Methyl torsion: finding F, V₃ and V₆ from a closed gap

Model and data

A methyl group turns through an angle φ against the rigid frame of a model process-gas molecule of the methylsilane type. Overall rotation is left out, and energies are wavenumbers. The Hamiltonian is

H = −F d²/dφ² + (V₃/2)(1 − cos 3φ) + (V₆/2)(1 − cos 6φ),   (1)

with the premise that F, V₃ and V₆ are positive. The task is to find these three constants and their errors.

Wave functions have period 2π, so eigenfunctions can be chosen such that a turn by 2π/3 multiplies them by a cube root of 1. The A levels are those with factor 1. They comprise the ground level and a ladder of doublets, each with one member even and one odd in φ.

The following readings were made for the exercise and describe no real molecule. Their errors are independent standard deviations.

First doublet, odd member, above the ground level: ν₁ = 98.85 ± 0.02 cm⁻¹
First doublet, even member, above the ground level: ν₂ = 129.29 ± 0.02 cm⁻¹
Second doublet, even minus odd member: Δ = 0.001 ± 0.002 cm⁻¹

Reduction to the Whittaker–Hill equation

Put x = 3φ/2 and write the rotor energy as (9F/4)E + (V₃ + V₆)/2. The eigenvalue problem of (1) becomes

−ψ″ − (4αs cos 2x + 2α² cos 4x)ψ = Eψ,   (2)

α = √(V₆/(9F)),   s = V₃/(6√(FV₆)).

The potential is smooth, even and π-periodic. By the oscillation theorem for Hill's equation, the π-periodic and π-antiperiodic eigenfunctions consist of a nodeless periodic ground state and pairs n = 1, 2, 3, … of ascending energy. Pair n is periodic for even n and antiperiodic for odd n. It has one even and one odd member, each with n zeros in [0, π). Its two energies bound gap n, which is called closed when they coincide. Different pairs share no energy.

The A levels are the periodic solutions, so the first and second doublets bound gaps 2 and 4. Antiperiodic solutions change sign under φ → φ + 2π and are not rotor states.

Which gaps close

Substituting ψ = exp(α cos 2x)u and λ = E + 2α² gives an equation of Ince's form,

−u″ + 4α sin 2x u′ − 4α(s − 1) cos 2x u = λu.   (3)

Expand u = Σ aₖ exp(ikx), with k even for periodic and odd for antiperiodic solutions. Then

(k² − λ)aₖ + 2α(k − 1 − s)aₖ₋₂ − 2α(k + 1 + s)aₖ₊₂ = 0.   (4)

Even solutions have a₋ₖ = aₖ, and odd ones have a₋ₖ = −aₖ.

Let s be a positive integer and take k of the same parity as s − 1. Call the s coefficients with |k| ≤ s − 1 the head and the others the two tails. The coefficient of aₖ₋₂ vanishes at k = s + 1, and that of aₖ₊₂ at k = −s − 1. Each tail therefore obeys equations that contain no head coefficient and are the same for even and odd solutions.

First set both tails to zero. The corresponding functions ψ form an s-dimensional invariant space of the self-adjoint operator in (2), so this space is spanned by s eigenfunctions. Each u is exp(−i(s − 1)x) times a polynomial of degree at most s − 1 in exp(2ix), and so has at most s − 1 zeros in [0, π). The oscillation theorem allows just s such eigenfunctions of this periodicity: the lowest s. Their energies are distinct, because at given λ the top head coefficient fixes all the others through (4). The gaps of this periodicity with n ≤ s − 1 are thus open.

Next take the even member of a higher pair, whose tails must be nonzero, and reverse the sign of its negative-k tail. The tail equations still hold. The head equations form an inhomogeneous linear system with a unique solution, since λ is not a head eigenvalue. The result is an odd eigenfunction with the same λ, so the gap is closed.

This is the semifinite-gap property. For s = 2m + 1 all even gaps except the first m are closed. For s = 2m all odd gaps except the first m are closed.

The inverse problem also needs a converse. Suppose an even periodic solution aₖ and an odd periodic solution bₖ share λ, and define Cₖ = aₖbₖ₊₂ − aₖ₊₂bₖ. Equation (4) gives

(k + 1 + s)Cₖ = −(k − 1 − s)Cₖ₋₂.

Here C₀ = a₀b₂ is nonzero, since by (4) a zero a₀ or b₂ would make that whole solution vanish. Unless s is an odd integer, no factor vanishes and |Cₖ| falls as 1/kˢ⁺¹. But Fourier coefficients of smooth periodic functions fall faster than any power. A degenerate A doublet therefore requires odd integer s.

Inversion in closed form

The reading Δ is zero within its error, so begin with Δ = 0. Then s is odd. Gap 4 is closed, which requires s ≤ 3, and gap 2 is open, which requires s ≥ 3. Hence s = 3.

The splitting Δ of the second doublet is compared in the figure with that of the first, ν₂ − ν₁, divided by 100 to fit the same axis. Both come from diagonalising (1), with s varied through V₃ while F = 7.601 cm⁻¹ and V₆ = 11.00 cm⁻¹ are held at the starting values found below. Both splittings pass through zero at s = 1, but at s = 3 only Δ does, which is the pattern of the readings.

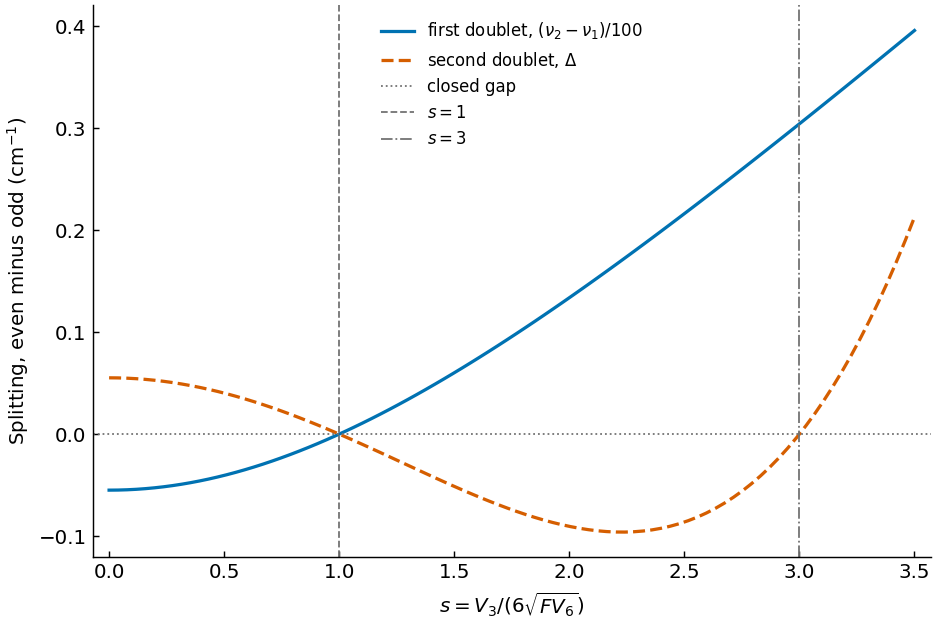

The head equations are now

λa₀ = −8α(a₂ + a₋₂),   (4 − λ)a₂ = 4αa₀ = (4 − λ)a₋₂.

The odd solution has λ = 4. The even ones have λ = 2 ± 2R, with R = √(1 + 16α²). Multiplying the differences by 9F/4 gives

ν₁ = (9F/2)(R + 1),   ν₂ = 9FR.

With d = ν₂ − ν₁ it follows that 2ν₁ − ν₂ = 9F and ν₁d = 36FV₆. Together with s = 3 these give

F = (2ν₁ − ν₂)/9,   V₃ = 3√(ν₁d),   V₆ = ν₁d/(36F).   (5)

The starting point is thus F = 7.601 cm⁻¹, V₃ = 164.56 cm⁻¹ and V₆ = 11.00 cm⁻¹, with α = 0.401.

How the errors carry through

Write p = (F, V₃, V₆) and y = (ν₁, ν₂, Δ). To first order about the starting point, δp = G δy, where G is the inverse of the matrix ∂y/∂p.

Changes of ν₁ and ν₂ at Δ = 0 keep s = 3, so the first two columns of G follow by differentiating (5):

δF = (2δν₁ − δν₂)/9,
δV₃/V₃ = δν₁/(2ν₁) + (δν₂ − δν₁)/(2d),
δV₆/V₆ = 2δV₃/V₃ − δF/F.

The third column needs levels away from s = 3. Diagonalise (1) in the normalised bases cos 3jφ (j = 0 to 12) and sin 3jφ (j = 1 to 12), form ∂y/∂p by central differences with a step of 0.001 cm⁻¹, and invert. This reproduces the first two columns and supplies the third. The entries of G are pure numbers:

Parameter | ∂/∂ν₁ | ∂/∂ν₂ | ∂/∂Δ
F | 0.222 | −0.111 | 1.99
V₃ | −1.87 | 2.70 | −16.5
V₆ | −0.571 | 0.522 | −30.9

The estimate is the starting point plus Δ times the third column. For independent data errors σₖ, averaging the products δpᵢδpⱼ gives

cov(pᵢ, pⱼ) = Σₖ GᵢₖGⱼₖσₖ².   (6)

The square roots of the diagonal elements are the standard deviations, and the model's constants are

F = 7.603 ± 0.006 cm⁻¹,
V₃ = 164.55 ± 0.07 cm⁻¹,
V₆ = 10.97 ± 0.06 cm⁻¹.

By (6), the correlation coefficient of F and V₆ is −0.79. Diagonalising (1) at the estimate returns ν₁ = 98.85 cm⁻¹, ν₂ = 129.29 cm⁻¹ and Δ = 0.001 cm⁻¹, in agreement with the readings.

What the nearly closed gap measures

The definition of s gives

δs/s = δV₃/V₃ − δF/(2F) − δV₆/(2V₆).

The contributions of δν₁ and δν₂ cancel in this combination, so to first order Δ alone fixes s. The third column gives δs = (3.53 cm) δΔ, and hence s = 3.004 ± 0.007.

The error of Δ supplies most of the variance of V₆, namely 94 percent. Imposing s = 3 as if it were known would drop this term from (6) and give an error of 0.015 cm⁻¹, too small by a factor of 4.1. For Δ to contribute no more to the variance of V₆ than ν₁ and ν₂ together, it must be measured to 5.0 × 10⁻⁴ cm⁻¹ or better.